# Potential sag between gate-all-around cells

## Model

A thin boron-doped channel shell has permittivity $\varepsilon_s$ and fixed charge density $-qN$, with $N$ = 10¹⁷ cm$^{-3}$. Its potential $\psi(x)$ is uniform across the shell. Two long gates at equal bias couple to it with length $\lambda$; the gap $|x|<L_s/2$ has no gate coupling.

Holes are omitted. Electrons have the equilibrium Boltzmann density $n=Ne^{\psi/V_t}$, $V_t=k_BT/q$, and inversion means $n\ge N$. The pass overdrive $U$ is the long-channel potential without electrons, so it absorbs the acceptor term under the gates. With $\psi$ and $\psi'$ continuous,

$$\psi''=\begin{cases}q(N+n)/\varepsilon_s&\text{gap}\\(\psi-U)/\lambda^2+qn/\varepsilon_s&\text{gates.}\end{cases}\tag{1}$$

We take $T$ = 300 K and $U$ = 0.3 V, and assume $\varepsilon_s/\varepsilon_0$ = 12, $L_s$ = 20 nm and $\lambda$ = 10 nm.

## The wrong attempt

**This attempt gives a wrong answer.** Drop $n$ from (1). The gap potential is then $\psi(0)+qNx^2/2\varepsilon_s$, and under the gates $\psi=U-Ae^{-(|x|-L_s/2)/\lambda}$. Matching slopes gives $A=qN\lambda L_s/2\varepsilon_s$, so the centre dips below $U$ by

$$\Delta_0=\frac{qN}{\varepsilon_s}\left(\frac{L_s^2}{8}+\frac{\lambda L_s}{2}\right).\tag{2}$$

This is 22.6 mV. Since $U>\Delta_0$, declare the gap inverted and evaluate

$$n(0)=Ne^{(U-\Delta_0)/V_t}\qquad\textbf{(wrong)},\tag{3}$$

obtaining 4.57 × 10²¹ cm$^{-3}$.

## The symptom

The attempt dropped $n$ beside $N$, yet returns $n(0)/N$ = 4.57 × 10⁴. The discarded charge exceeds the retained charge, so the solution fails when put back into (1).

## The faulty line

Line (3) neglects electron screening after the gap has inverted. Equation (2) rests on depletion, $n\ll N$ everywhere.

## The mended derivation

Keep $n$. Set $u=\psi/V_t$, measure lengths in $L_D=\sqrt{\varepsilon_sV_t/qN}$, and write $\ell=\lambda/L_D$. Deep under a gate $u''=0$, so the long-channel value $u_L$ obeys

$$U/V_t=u_L+\ell^2r,\qquad r=e^{u_L}.\tag{4}$$

Define the dip $D=u_L-u(0)$ and $s=n(0)/N=re^{-D}$. Multiply (1) by $u'$ and integrate, starting from the centre and from deep under a gate, where $u'=0$:

$$\tfrac12u'^2=\begin{cases}y+s(e^y-1),&y=u-u(0)\quad\text{(gap)}\\v^2/2\ell^2+r(e^{-v}-1+v),&v=u_L-u\quad\text{(gates).}\end{cases}$$

At the gate edge $v=d$ and $y=D-d$. Equal slopes require

$$\frac{d^2}{2\ell^2}+(r+1)d=D+r-s,\tag{5}$$

and the gap width requires

$$\frac{L_s}{2L_D}=\int_0^{D-d}\frac{dy}{\sqrt{2[y+s(e^y-1)]}}.\tag{6}$$

Solve (4) for $r$, then (5) and (6) for positive $d$ and $D$. For $r\to0$ they return $V_tD=\Delta_0$; setting $s=1$ instead of fixing $U$ gives the inversion onset.

Dropping the lone $y$ and extending the integral to infinity bounds (6) by $\pi/\sqrt{2s}$. Hence, at any overdrive in this model,

$$n(0)<\frac{2\pi^2\varepsilon_sV_t}{qL_s^2},$$

here 8.46 × 10¹⁷ cm$^{-3}$, which the wrong answer violates.

## Size of the error in the model

| Quantity | Wrong attempt | Mended |
|---|---|---|
| Long-channel potential (mV) | 300 | 70.4 |
| Dip below it (mV) | 22.6 | 50.2 |
| Mid-gap density (cm$^{-3}$) | 4.57 × 10²¹ | 2.19 × 10¹⁷ |
| Overdrive at inversion onset (mV) | 22.6 | 96.7 |

The gap is inverted, but (3) overestimates its central electron density by a factor of 2.1 × 10⁴.

The electron-free potential minus the full one is positive deep under the gates and, by (1), concave wherever it is negative, so it has no negative minimum. Electrons therefore lower the potential, and $U>\Delta_0$ is necessary for inversion across the gap. It is not sufficient: the onset here lies at 4.3 times $\Delta_0$.

The mid-gap density $n(0)$ is plotted against the overdrive $U$ for both solutions, with $N$ = 10¹⁷ cm$^{-3}$, $L_s$ = 20 nm, $\lambda$ = 10 nm and $T$ = 300 K held fixed. The wrong attempt reaches $N$ already at $U=\Delta_0$ and climbs exponentially through the upper bound of 8.46 × 10¹⁷ cm$^{-3}$. The mended density reaches $N$ only at 0.0967 V and, screened by the electrons, rises slowly and stays below the bound.

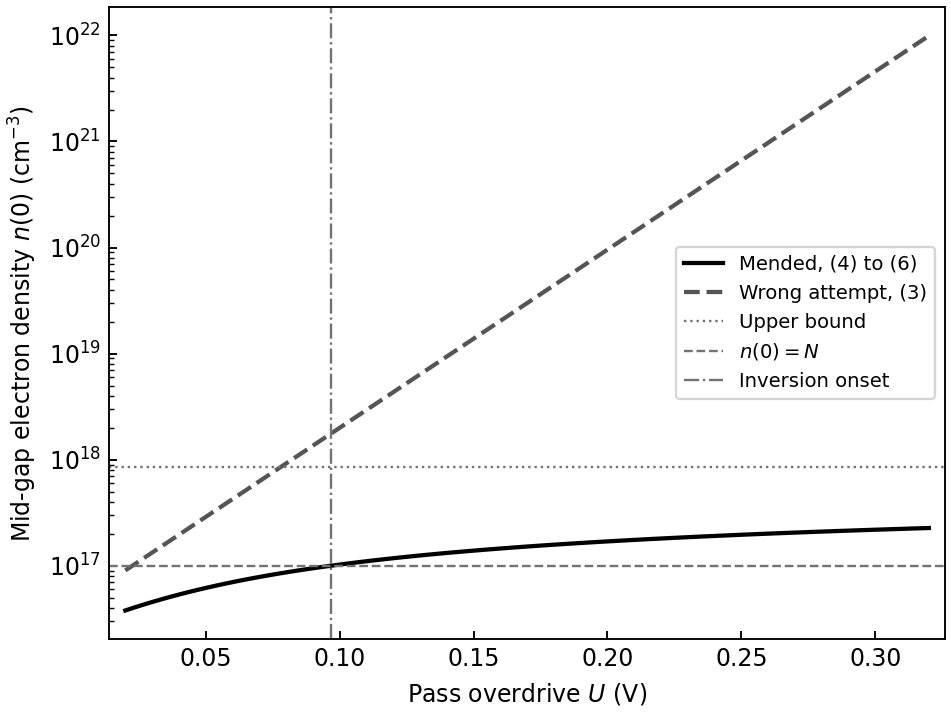

